# Crossover temperature between self-limiting chlorination and spontaneous etching of germanium

Chlorine can do two things to a germanium surface. It can bind to surface atoms and stop when the sites are full, or it can carry germanium away as gaseous $\mathrm{GeCl_4}$. This guide derives the temperature at which the Gibbs energies of the two reactions are equal. At each **Predict** prompt, write down your answer before reading on.

## 1. Two reactions on one basis

Write $\mathrm{Ge^*}$ for a bare surface site, $\mathrm{GeCl^*}$ for a site holding one chlorine atom, and $\mathrm{Ge^b}$ for a germanium atom of the bulk. The model rests on these premises:

1. Each site binds at most one chlorine atom, and the sites are independent of each other.
2. Etching leaves the number and kind of surface sites unchanged: an atom that leaves exposes a new one in its place.
3. The gases are ideal, and their partial pressures are held fixed by the supply and the pump.
4. Bulk germanium has its standard chemical potential.
5. The standard reaction enthalpies and entropies are constant over the temperature range considered.

Take a patch of four sites and offer it two molecules of $\mathrm{Cl_2}$. The self-limiting reaction (SL) is

$$\mathrm{4\,Ge^* + 2\,Cl_2(g) \rightarrow 4\,GeCl^*}\qquad\text{(SL)}$$

It uses up bare sites, so by premise 1 it ends when none is left.

**Predict:** the same patch takes up the same two molecules, but now the product is $\mathrm{GeCl_4}$. Which germanium species is consumed on balance?

One surface atom leaves, and one bulk atom becomes a surface atom. By premise 2 the four bare sites are restored and cancel from the equation:

$$\mathrm{Ge^b + 2\,Cl_2(g) \rightarrow GeCl_4(g)}\qquad\text{(SE)}$$

This is the spontaneous etching reaction. It uses up no sites, so filling of the surface sets no end to it.

Both equations describe one patch and one intake of chlorine. This is the common surface basis. All molar quantities below refer to one mole of reaction events as written.

## 2. The Gibbs energy of each reaction

Let $\xi_j$ be the extent of reaction $j$, in moles of events. At constant temperature and pressure, $dG=\sum_i\mu_i\,dn_i$. Reaction $j$ changes the amounts by $dn_i=\nu_{ij}\,d\xi_j$, where $\nu_{ij}$ is positive for products and negative for reactants. Therefore

$$\Delta G_j\equiv\frac{\partial G}{\partial \xi_j}=\sum_i\nu_{ij}\,\mu_i .$$

This is the slope of $G$ at the present composition. The reaction with the lower $\Delta G_j$ lowers $G$ more per event, and "favoured" has that meaning here.

**The gases.** For an ideal gas at partial pressure $p_i$ and standard pressure $p^\circ$,

$$\mu_i=\mu_i^\circ+RT\ln a_i,\qquad a_i=\frac{p_i}{p^\circ}.$$

**The surface.** Let there be $N$ moles of sites, with a fraction $\theta$ chlorinated. Counting the arrangements of occupied and empty sites and applying Stirling's formula gives the mixing entropy

$$S_\text{mix}=-NR\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

The surface part of the Gibbs energy is then

$$G_\text{surf}=N\left[(1-\theta)\mu^\circ_{\mathrm{Ge^*}}+\theta\mu^\circ_{\mathrm{GeCl^*}}\right]-TS_\text{mix}.$$

**Predict:** by how much does $\theta$ change when SL advances by $d\xi$?

Four sites are filled per event, so $d\theta=4\,d\xi/N$. The derivative of the bracket in $S_\text{mix}$ is

$$\frac{d}{d\theta}\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]=\ln\theta+1-\ln(1-\theta)-1=\ln\frac{\theta}{1-\theta}.$$

The factor $N$ cancels, which leaves

$$\frac{dG_\text{surf}}{d\xi}=4\left(\mu^\circ_{\mathrm{GeCl^*}}-\mu^\circ_{\mathrm{Ge^*}}\right)+4RT\ln\frac{\theta}{1-\theta}.$$

The surface thus behaves as if $\mathrm{GeCl^*}$ had activity $\theta$ and $\mathrm{Ge^*}$ had activity $1-\theta$. The logarithm vanishes at $\theta=1/2$, so the standard values for SL are those at half coverage.

**Collecting terms.** The standard parts combine to $\Delta G_j^\circ=\Delta H_j-T\Delta S_j$, where $\Delta H_j$ and $\Delta S_j$ denote standard reaction quantities. The logarithms combine to $RT\ln Q_j$:

$$\Delta G_j=\Delta H_j-T\Delta S_j+RT\ln Q_j ,$$

$$Q_\text{SL}=\frac{1}{a_{\mathrm{Cl_2}}^2}\left(\frac{\theta}{1-\theta}\right)^4,\qquad Q_\text{SE}=\frac{a_{\mathrm{GeCl_4}}}{a_{\mathrm{Cl_2}}^2}.$$

## 3. Where the two lines cross

Hold the pressures and the coverage fixed, so that both quotients are constants. Each $\Delta G_j$ is then a straight line in $T$.

**Predict:** subtract the SL line from the SE line. What are the intercept and the slope?

$$\Delta G_\text{SE}-\Delta G_\text{SL}=A-TD,$$

$$A=\Delta H_\text{SE}-\Delta H_\text{SL},\qquad D=\Delta S_\text{SE}-\Delta S_\text{SL}-R\ln\frac{Q_\text{SE}}{Q_\text{SL}}.$$

The intercept is $A$ and the slope is $-D$. The quotient term enters $D$ with a minus sign because $+RT\ln(Q_\text{SE}/Q_\text{SL})$ has been moved inside $-TD$. For $D\neq0$, setting the difference to zero gives

$$\boxed{T_\times=\frac{\Delta H_\text{SE}-\Delta H_\text{SL}}{\Delta S_\text{SE}-\Delta S_\text{SL}-R\ln(Q_\text{SE}/Q_\text{SL})}}$$

To see which reaction is favoured on each side, substitute $A=DT_\times$:

$$\Delta G_\text{SE}-\Delta G_\text{SL}=D\,(T_\times-T).$$

**Predict:** let $A$ and $D$ both be positive. Which reaction has the lower Gibbs energy below $T_\times$?

For $T<T_\times$ the right-hand side is positive, so $\Delta G_\text{SL}<\Delta G_\text{SE}$ and self-limitation is favoured. Above $T_\times$ the order is reversed. For nonzero $A$ the sign cases are:

| $A$ | $D$ | Favoured reaction at $T>0$ |
|---|---|---|
| positive | positive | SL below $T_\times$, SE above |
| negative | negative | SE below $T_\times$, SL above |
| positive | zero or negative | SL, with no crossing |
| negative | zero or positive | SE, with no crossing |

A formula that returns a positive temperature is therefore not enough to tell which side is self-limiting. The signs of $A$ and $D$ have to be checked too.

## 4. Why the common basis matters

**Predict:** multiply both reaction equations by the same positive factor $c$. Does $T_\times$ change?

Each $\Delta H_j$ and $\Delta S_j$ is multiplied by $c$. Each $Q_j$ becomes $Q_j^c$, so its logarithm is multiplied by $c$ as well. Numerator and denominator share the factor, and $T_\times$ stays the same.

If one equation alone is rescaled, the factor does not cancel. The numerator then compares different amounts of chlorine, and the result no longer describes alternatives open to the same patch.

The common basis also gives the difference a chemical meaning. Subtract SL from SE:

$$\mathrm{Ge^b+4\,GeCl^*\rightarrow GeCl_4(g)+4\,Ge^*}.$$

Chlorine gas has dropped out. This reaction turns the modified layer into volatile product and bare surface, and its Gibbs energy is $A-TD$.

The same follows from the extents. With both reactions running,

$$dG=\Delta G_\text{SL}\,d\xi_\text{SL}+\Delta G_\text{SE}\,d\xi_\text{SE}.$$

If no net $\mathrm{Cl_2}$ is consumed, then $d\xi_\text{SL}=-d\xi_\text{SE}$, and

$$dG=(\Delta G_\text{SE}-\Delta G_\text{SL})\,d\xi_\text{SE}.$$

For positive $A$ and $D$, converting the layer into $\mathrm{GeCl_4}$ without fresh chlorine raises $G$ below $T_\times$ and lowers it above.

## 5. What pressure and coverage do

**Predict:** does a higher chlorine pressure move the crossover?

Divide the two quotients:

$$q\equiv\frac{Q_\text{SE}}{Q_\text{SL}}=a_{\mathrm{GeCl_4}}\left(\frac{1-\theta}{\theta}\right)^4 .$$

The chlorine activity cancels, because both reactions take up two molecules. At fixed coverage and product pressure, $T_\times$ does not depend on the chlorine pressure.

For the other two variables, take the reciprocal of the boxed result:

$$\frac{1}{T_\times}=\frac{\Delta S_\text{SE}-\Delta S_\text{SL}}{A}-\frac{R}{A}\ln q .$$

Differentiating with respect to $\ln q$ gives $-T_\times^{-2}\,dT_\times/d\ln q=-R/A$, hence

$$\frac{dT_\times}{d\ln q}=\frac{RT_\times^2}{A}.$$

With $A$ and $D$ positive, $T_\times$ rises with $q$. Two consequences follow:

- A higher $\mathrm{GeCl_4}$ pressure raises $q$ and widens the range in which SL is favoured.
- A higher coverage lowers $q$ and narrows that range, because filling the remaining sites gains less mixing entropy or costs more of it.

## 6. Numerical illustration: chlorine on a model germanium surface

The following reaction enthalpies and entropies are assumed parameters of a model surface, per mole of events as written in Section 1.

| Reaction | Assumed $\Delta H_j$ (kJ/mol) | Assumed $\Delta S_j$ (J/(mol K)) |
|---|---|---|
| SL | −700 | −320 |
| SE | −500 | −130 |

The conditions are a $\mathrm{Cl_2}$ pressure of 10 Pa, a $\mathrm{GeCl_4}$ pressure of 0.1 Pa and a coverage $\theta$ of 0.9. The standard pressure is 100000 Pa.

**Step 1: the numerator.** $A=\Delta H_\text{SE}-\Delta H_\text{SL}$ is 200 kJ/mol, which is positive.

**Step 2: the quotient term.** The formula for $q$ gives $\ln q$ = −22.6, so $-R\ln q$ is 188 J/(mol K).

**Predict:** does this term raise or lower the crossover relative to $q=1$?

It adds to the standard entropy difference of 190 J/(mol K), so it enlarges the denominator and lowers $T_\times$.

**Step 3: the denominator.** $D$ is 378 J/(mol K), again positive. The first row of the sign table applies.

**Step 4: the crossover.**

$T_\times=A/D$ = 529 K.

With $q=1$ the same enthalpies and entropies would give 1050 K.

**Step 5: check both sides.** Evaluate the two Gibbs energies at the crossover and 50 K to either side of it:

| $T$ (K) | $\Delta G_\text{SL}$ (kJ/mol) | $\Delta G_\text{SE}$ (kJ/mol) | Favoured |
|---|---|---|---|
| 479 | -438.3 | -419.4 | SL |
| 529 | -410.9 | -410.9 | equal |
| 579 | -383.6 | -402.5 | SE |

**Predict:** does the first row forbid etching while chlorine is supplied?

It does not. $\Delta G_\text{SE}$ is negative in all three rows, so etching lowers $G$ on both sides of the crossover. The crossover ranks two downhill reactions at the stated coverage; it is no threshold below which SE becomes uphill. What does change sign at $T_\times$ is the Gibbs energy of converting the existing layer without fresh chlorine.

**Step 6: change the product pressure.** Raise the $\mathrm{GeCl_4}$ pressure by a factor of 10 at the same coverage. The reciprocal formula gives

$$\frac{1}{T_\times'}=\frac{1}{T_\times}-\frac{R\ln f}{A},$$

where $f$ is that factor. The new crossover is 557 K, higher than before, as Section 5 requires.

Coverage $\theta$ is varied in the plot of $T_\times$, with the reaction enthalpies and entropies held fixed, for $\mathrm{GeCl_4}$ pressures of 0.1 Pa and 1 Pa. SL is favoured below each curve and SE above it. The boundary falls as the sites fill, and the higher product pressure raises it at every coverage shown.

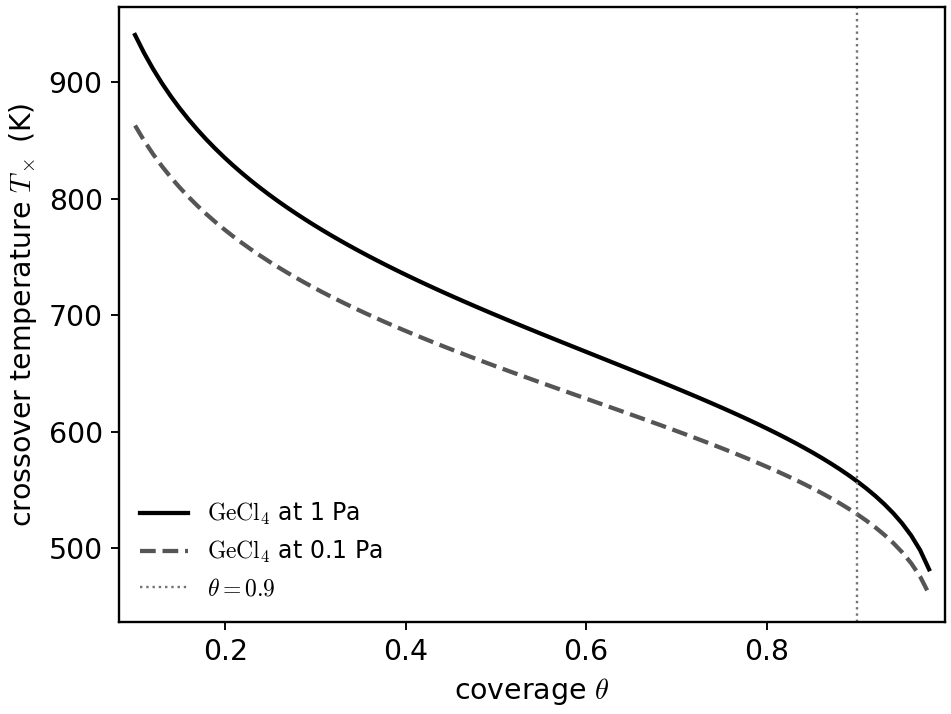

**Step 7: test the basis.** Suppose SL were written for one site while SE kept its two chlorine molecules. The numerator would be $\Delta H_\text{SE}-\Delta H_\text{SL}/4$ = −325 kJ/mol. Its sign is reversed, although nothing about the surface has changed. On the common basis, the model surface favours self-limiting chlorination below 529 K and spontaneous etching above it, at the stated product pressure and coverage.